FREE ELECTRONS IN GaN WITH A DEEP ACCEPTOR: A ONE-SITE MODEL

Take a uniform GaN crystal grown by hydride vapour epitaxy, at T = 300 K. It holds N_A = 10¹⁸ cm⁻³ iron atoms and N_D = 10¹⁷ cm⁻³ shallow donors. How many free electrons remain? The model below combines an acceptor site with two charge states, a conduction band and charge neutrality.

Premises and conventions

• The crystal is in thermal equilibrium and electrically neutral, with one Fermi level E_F.
• Every donor has given up its electron and carries charge +1.
• Every iron atom is an acceptor with two charge states. Empty means neutral; filled means that it has taken one electron and carries charge −1. The sites do not interact.
• Filling a site costs the energy E_A. The conduction-band edge is E_c, and the depth is E_c − E_A, assumed here to be 0.6 eV.
• The empty state has g_e microstates and the filled state g_f. The assumed values are g_e = 6 and g_f = 5. Their ratio is g = g_e/g_f = 1.20, in the order empty over filled.
• The conduction band is parabolic and isotropic, with an assumed electron mass of 0.2 free-electron masses. Its electrons follow Boltzmann statistics.

The densities and the temperature are given. The depth, degeneracies and mass are model parameters, so the electron densities below are results of the model.

Step 1. Solve one site

Define y = exp[(E_F − E_A)/(kT)]. The site exchanges electrons with the rest of the crystal, so its grand partition function has two terms:

Z = g_e + g_f y.

The probability that the site is filled is the share of the second term:

f = g_f y/(g_e + g_f y) = y/(g + y).

Solving for y gives

y = g f/(1 − f).

Since the sites are independent, M of them have the partition function Z^M and a mean of M f filled sites.

Step 2. Connect the site to the conduction band

Boltzmann statistics in the parabolic band give

n = N_c exp[−(E_c − E_F)/(kT)], with N_c = 2[m_c kT/(2πħ²)]^(3/2).

Here m_c is the electron mass in the band. Write E_c − E_F as (E_c − E_A) − (E_F − E_A). Then

n = N_c exp[−(E_c − E_A)/(kT)] y.

Insert y from Step 1 and collect the constants in one density:

n₁ = g N_c exp[−(E_c − E_A)/(kT)],
n = n₁ f/(1 − f).

The density n₁ is the value of n at which half of the acceptors are filled.

Step 3. Use neutrality

With free carriers left out of the charge balance, the filled acceptors must balance the donors: N_A f = N_D. This requires N_D < N_A, and it fixes f = N_D/N_A. Therefore

n = n₁ N_D/(N_A − N_D).

In this short formula the numerator counts filled acceptors and the denominator counts empty ones.

Step 4. Put in the numbers

1. The filled fraction is f = 1/10, so f/(1 − f) = 1/9.
2. The effective density of states is N_c = 2.24 × 10¹⁸ cm⁻³.
3. The half-filling density is n₁ = 2.24 × 10⁸ cm⁻³.
4. The free-electron density is n = 2.49 × 10⁷ cm⁻³.
5. The Fermi level lies 0.652 eV below E_c, which is 25.2 kT.

A block with ten acceptors and one donor makes the result concrete. Its volume is 10/N_A = 10000 nm³. On average one acceptor in the block is filled, nine are empty, and the block contains 2.49 × 10⁻¹⁰ free electrons.

Holes can be checked in the same model. The fundamental gap of GaN is E_g = 3.44 eV at 300 K (compiled value, Wing 2021). Assume a parabolic valence band with a hole mass of 1 free-electron mass, and call its effective density of states N_v. Boltzmann statistics for both bands give np = N_c N_v exp[−E_g/(kT)], hence p/n = 1.47 × 10⁻³⁵. Holes are therefore left out of the balance below.

Step 5. Compare with the balance that keeps free electrons

Now let the free electrons carry their share of the negative charge:

n + N_A f = N_D.

Step 2 gives f = n/(n + n₁). Substituting this and multiplying by n + n₁ yields

n² + (N_A − N_D + n₁)n − n₁N_D = 0.

The product of the two roots is negative, so one root is positive. With b = N_A − N_D + n₁ it is

n = 2n₁N_D/[b + √(b² + 4n₁N_D)].

For n₁ → 0 at fixed N_D < N_A, the ratio n/n₁ tends to N_D/(N_A − N_D), which is the short formula again.

Call the short-formula value n₀ and keep n for the positive root. The balance can be rearranged as n = n₁(N_D − n)/(N_A − N_D + n), so the relative excess of the short formula is

n₀/n − 1 = n N_A/[(N_A − N_D)(N_D − n)].

This is positive because the balance requires n < N_D. The short formula therefore overestimates n. Three assumed depths, with all other inputs unchanged, show by how much:

Depth 0.6 eV
  short formula: 2.492 × 10⁷ cm⁻³
  full balance: 2.492 × 10⁷ cm⁻³
  relative excess: 2.77 × 10⁻¹⁰

Depth 0.3 eV
  short formula: 2.731 × 10¹² cm⁻³
  full balance: 2.731 × 10¹² cm⁻³
  relative excess: 3.03 × 10⁻⁵

Depth 0.1 eV
  short formula: 6.254 × 10¹⁵ cm⁻³
  full balance: 5.850 × 10¹⁵ cm⁻³
  relative excess: 0.0690

The excess grows from the first depth to the last, as free electrons take a larger share of the donor charge.

The short formula and the full balance run together for deeper acceptors and separate as the depth shrinks: the short formula rises past the donor density, while the full balance stays below it. The curves give n against the depth E_c − E_A, with T = 300 K, N_A = 10¹⁸ cm⁻³, N_D = 10¹⁷ cm⁻³ and the assumed degeneracies and electron mass held fixed.

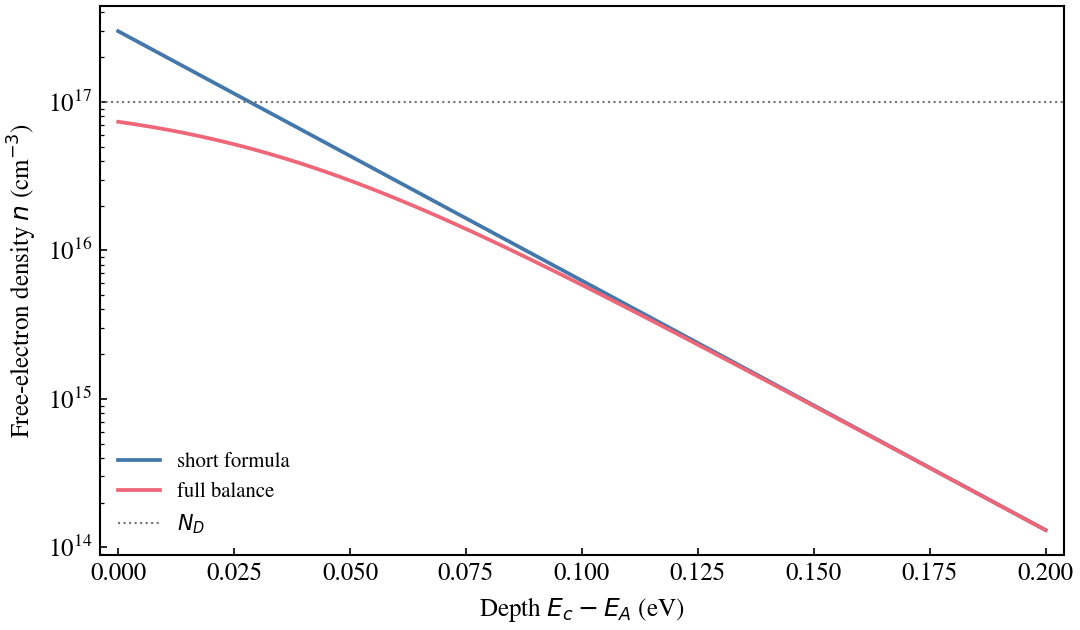

Step 6. Read the formula as a doping rule

Differentiating the short formula at fixed N_A and T gives

d ln n/d ln N_D = N_A/(N_A − N_D).

For the given densities this is 10/9: a small fractional rise in donor density produces a fractional rise in n that is 10/9 as large. The factor grows without bound as N_D approaches N_A from below, provided that free carriers still play no part in the charge balance.

The acceptor density acts through the number of empty sites. Doubling N_A at fixed N_D changes the ratio N_D/(N_A − N_D) from 1/9 to 1/19, so n falls to 9/19 of its former value.

The order of the degeneracy ratio also matters. Using g_f/g_e in place of g_e/g_f would multiply the calculated n by 1/g² = 0.694.